# Appendix: Break-even time of a non-volatile flip-flop

## A.1 Model and conventions

A processor register at 380 K keeps each bit in a volatile latch. While the register idles with its supply on, each bit draws the leakage power $P_\text{idle}$ = 100 nW. Power gating copies the bit into magnetic tunnel junctions, switches the latch off, and later restores the bit. With the latch off, a residual power $P_\text{off}$ remains, assumed to be 4 nW per bit.

Two junctions, A and B, hold the backup in complementary form. A junction is either parallel (P) or antiparallel (AP), with conductances $G_\text{P} > G_\text{AP}$. The convention for the pair (A, B) is

| Bit | Junction A | Junction B | $G_A - G_B$ |
|---|---|---|---|
| 1 | P | AP | $G_\text{P} - G_\text{AP}$ |
| 0 | AP | P | $-(G_\text{P} - G_\text{AP})$ |

On restore, the latch takes its value from the sign of $G_A - G_B$.

Each junction has its own write branch. A store sends one current pulse through each branch, whatever the junctions held before, and each pulse is taken to set its junction with certainty. The pulse has the same supply voltage $V_w$, current $I_w$ and duration $t_w$ for both write directions. The assumed values are $V_w$ = 0.9 V, $I_w$ = 60 µA and $t_w$ = 5 ns.

All energies are counted per bit and at the supply, so they include the losses in the write transistors. Two overheads complete the budget:

- $E_c$, assumed to be 20 fJ, covers the control signals of the store and the switching of the sleep transistor.
- $E_\text{restore}$, assumed to be 40 fJ, covers sensing the junctions and recharging the latch.

Store and restore are first treated as instantaneous. The off time $t_\text{off}$ then equals the idle interval. The break-even time $t_\text{BE}$ is the off time at which the gated and the ungated register draw the same energy.

## A.2 A wrong attempt

**This derivation is wrong. Its result must not be used.**

At constant voltage and current, one write pulse draws

$$E_w = \int_0^{t_w} V_w I_w\,dt = V_w I_w t_w , \tag{A1}$$

which is 270 fJ. The flip-flop holds one bit, so a store is one write:

$$E_\text{store} = E_w + E_c \qquad \textbf{(wrong)} \tag{A2}$$

Over an off time $t_\text{off}$ the ungated register draws $P_\text{idle}t_\text{off}$. The gated register draws $E_\text{store} + E_\text{restore} + P_\text{off}t_\text{off}$. Equating the two gives

$$t_\text{wrong} = \frac{E_w + E_c + E_\text{restore}}{P_\text{idle} - P_\text{off}} \qquad \textbf{(wrong)} \tag{A3}$$

With the values of the model, the attempt ends at a break-even time of 3.44 µs. **This value is wrong.**

## A.3 The symptom

The first sign is that the store budgeted in (A2) cannot change the bit. Let the backup hold a 1, so that the pair is (P, AP), and let the latch now hold a 0. The budget pays for one pulse, which leaves two possibilities:

- A pulse through A turns the pair into (AP, AP).
- A pulse through B turns the pair into (P, P).

In both cases $G_A - G_B = 0$. The restoring latch receives no sign, and the bit is lost. The required state (AP, P) differs from (P, AP) in both junctions, so two pulses are needed.

The second sign is an energy balance that does not close. Take an off time equal to $t_\text{wrong}$ and add up every pulse that the circuit sends. The ungated register draws 344 fJ, while the gated register draws 614 fJ. At a true break-even time these two energies would be equal. Their difference is 270 fJ, which is the energy $E_w$ of one write pulse.

## A.4 The faulty line

The fault lies in (A2). It infers the number of writes from the number of bits, whereas the energy depends on the number of junctions driven. Complementary storage uses two junctions per bit, and the store drives both. Equation (A1) is correct for a single pulse, and the balance that leads to (A3) has the correct form. The missing pulse enters through $E_\text{store}$ alone.

An average can hide the same fault. Suppose that a comparison precedes the store and that pulses are sent only if the new bit differs from the one in the backup. If this happens with probability $p$, the store sends two pulses with probability $p$ and none with probability $1-p$. The mean number is $2p$, which equals one for $p = 1/2$, although no single store sends exactly one pulse. The circuit treated here makes no such comparison, so its count is two in every store.

## A.5 The mended derivation

**Energy of the store.** Both junctions receive a pulse, so

$$E_\text{store} = 2E_w + E_c = 2V_w I_w t_w + E_c . \tag{A4}$$

**Energy balance.** The energy saved by gating during one idle interval is the ungated energy minus the gated energy:

$$\Delta E(t_\text{off}) = (P_\text{idle} - P_\text{off})\,t_\text{off} - (E_\text{store} + E_\text{restore}) . \tag{A5}$$

For $P_\text{idle} > P_\text{off}$ this expression rises linearly with $t_\text{off}$ from a negative value at $t_\text{off} = 0$. It has one zero, and gating saves energy if and only if $t_\text{off}$ exceeds

$$\boxed{\,t_\text{BE} = \frac{E_\text{store} + E_\text{restore}}{P_\text{idle} - P_\text{off}} = \frac{2V_w I_w t_w + E_c + E_\text{restore}}{P_\text{idle} - P_\text{off}}\,} \tag{A6}$$

For $P_\text{idle} \le P_\text{off}$ the saving is negative at every off time, and no break-even time exists.

In the model the numerator is 600 fJ and the denominator is 96 nW. The break-even time is therefore 6.25 µs.

**Transitions of finite duration.** Let the store last $t_s$ and the restore $t_r$, and count $E_\text{store}$ and $E_\text{restore}$ as energies drawn above the idle level. The idle interval is now $t_s + t_\text{off} + t_r$. The gated register draws

$$E_\text{store} + E_\text{restore} + P_\text{idle}(t_s + t_r) + P_\text{off}\,t_\text{off} ,$$

and the ungated register draws $P_\text{idle}(t_s + t_\text{off} + t_r)$. The term $P_\text{idle}(t_s + t_r)$ cancels in the difference, which again gives (A5). With this convention the threshold for the off time remains (A6), while the idle interval must exceed $t_\text{BE} + t_s + t_r$.

**Retention at the register temperature.** The balance presumes that the backup survives the off time. Let each junction reverse thermally and independently at the Néel–Arrhenius rate

$$\Gamma = f_0 \exp\!\left(-\frac{E_b}{k_\text{B}T}\right), \tag{A7}$$

with an assumed attempt rate $f_0$ = 1 ns$^{-1}$ and an assumed barrier $E_b$ = 1.6 eV for both orientations. One reversal makes the two junctions equal and removes the restoring signal. Any reversal is therefore counted as a failure. Each junction remains unreversed with probability $e^{-\Gamma t_\text{off}}$, and the pair with the square of this, so the failure probability is

$$p_f = 1 - e^{-2\Gamma t_\text{off}} . \tag{A8}$$

The two junctions count here as well. For an allowed failure probability $p_f$, the longest off time is

$$t_\text{max} = -\frac{\ln(1 - p_f)}{2\Gamma} . \tag{A9}$$

At 380 K the stability factor $E_b/k_\text{B}T$ is 48.9. With an assumed limit $p_f$ = 10⁻⁶, the longest off time is 8.30 × 10⁵ s. This exceeds $t_\text{BE}$, so the model has a window $t_\text{BE} < t_\text{off} \le t_\text{max}$ in which gating saves energy and meets the retention limit.

## A.6 Size of the error

**Error of the threshold.** Subtracting (A3) from (A6) gives

$$\delta = t_\text{BE} - t_\text{wrong} = \frac{E_w}{P_\text{idle} - P_\text{off}} , \tag{A10}$$

and dividing them gives

$$\frac{t_\text{BE}}{t_\text{wrong}} = 1 + \frac{E_w}{E_w + E_c + E_\text{restore}} . \tag{A11}$$

Since the overheads are positive, this ratio lies between 1 and 2. The missing factor of two applies to the pulse energy and not to the whole numerator. For the register the results are

| Quantity | Wrong count | Correct count |
|---|---|---|
| Write pulses per store | 1 | 2 |
| Energy per gating event (fJ) | 330 | 600 |
| Break-even time (µs) | 3.44 | 6.25 |

The attempt places the threshold 2.81 µs too low, which is 45 percent of the correct value. The correct time is 1.82 times the wrong one.

**Energy lost in one event.** A controller that trusts (A3) also gates the register for off times between $t_\text{wrong}$ and $t_\text{BE}$. By (A5), each of these events costs more energy than it saves. The net loss is $E_w$ at $t_\text{off} = t_\text{wrong}$ and falls linearly to zero at $t_\text{BE}$.

**Energy lost on average.** Let the off times follow an exponential distribution with mean $\tau$, assumed to be 5 µs, and let the controller know each off time in advance. It gates if the off time exceeds a threshold $\theta$. With $\Delta P = P_\text{idle} - P_\text{off}$ and $E = E_\text{store} + E_\text{restore}$ from (A4), the mean saving per idle interval is

$$S(\theta) = \int_\theta^\infty (\Delta P\,t - E)\,\frac{e^{-t/\tau}}{\tau}\,dt = e^{-\theta/\tau}\left[\Delta P\,(\theta + \tau) - E\right] . \tag{A12}$$

Its derivative is

$$\frac{dS}{d\theta} = -\frac{\Delta P\,\theta - E}{\tau}\,e^{-\theta/\tau} , \tag{A13}$$

which is positive below $\theta = E/\Delta P = t_\text{BE}$ and negative above it. The correct break-even time is thus the best threshold. At the two thresholds,

$$S(t_\text{BE}) = \Delta P\,\tau\,e^{-t_\text{BE}/\tau}, \qquad S(t_\text{wrong}) = \Delta P\,(\tau - \delta)\,e^{-t_\text{wrong}/\tau} . \tag{A14}$$

The correct threshold saves 138 fJ per idle interval on average, and the wrong one saves 106 fJ. The slip therefore forfeits 23.2 percent of the attainable saving in this model. If the mean off time were shorter than $\delta$, the second expression in (A14) would be negative, and the controller with the wrong threshold would raise the energy consumption of the register.

Both curves peak at $t_\text{BE}$, although they belong to different mean off times. They show the mean saving $S(\theta)$ from (A12) for $\tau$ = 5 µs and $\tau$ = 2 µs, with $\Delta P$ and $E$ fixed at the values of the model. At $t_\text{wrong}$ the curve for the shorter mean, which is less than $\delta$, lies below zero.

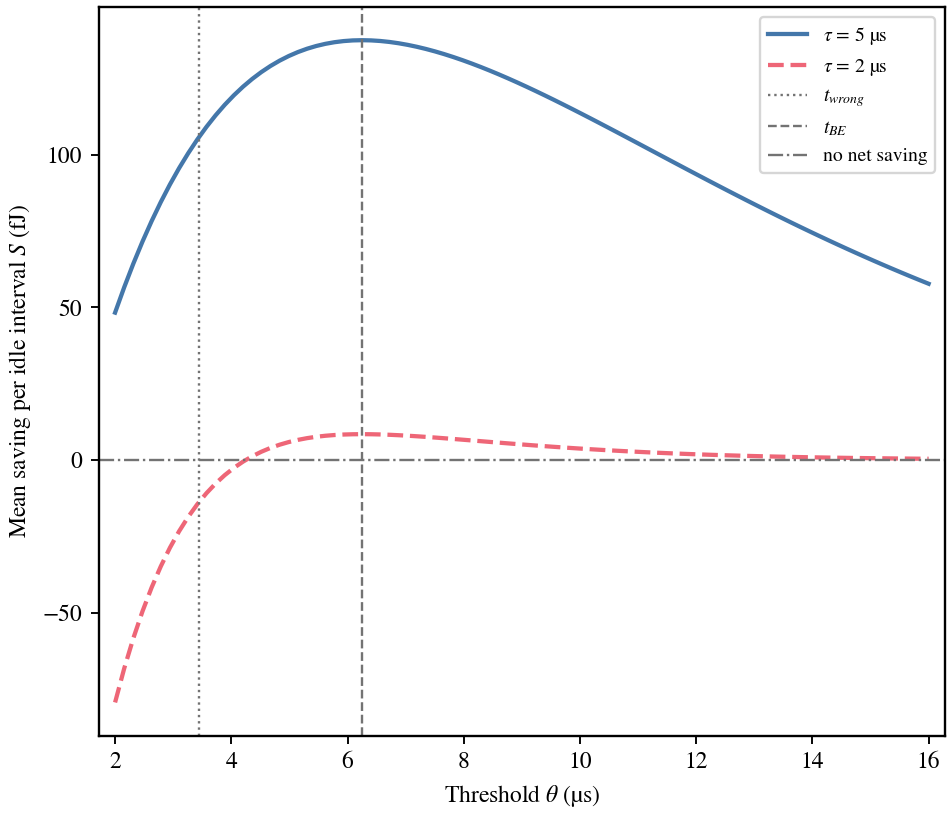

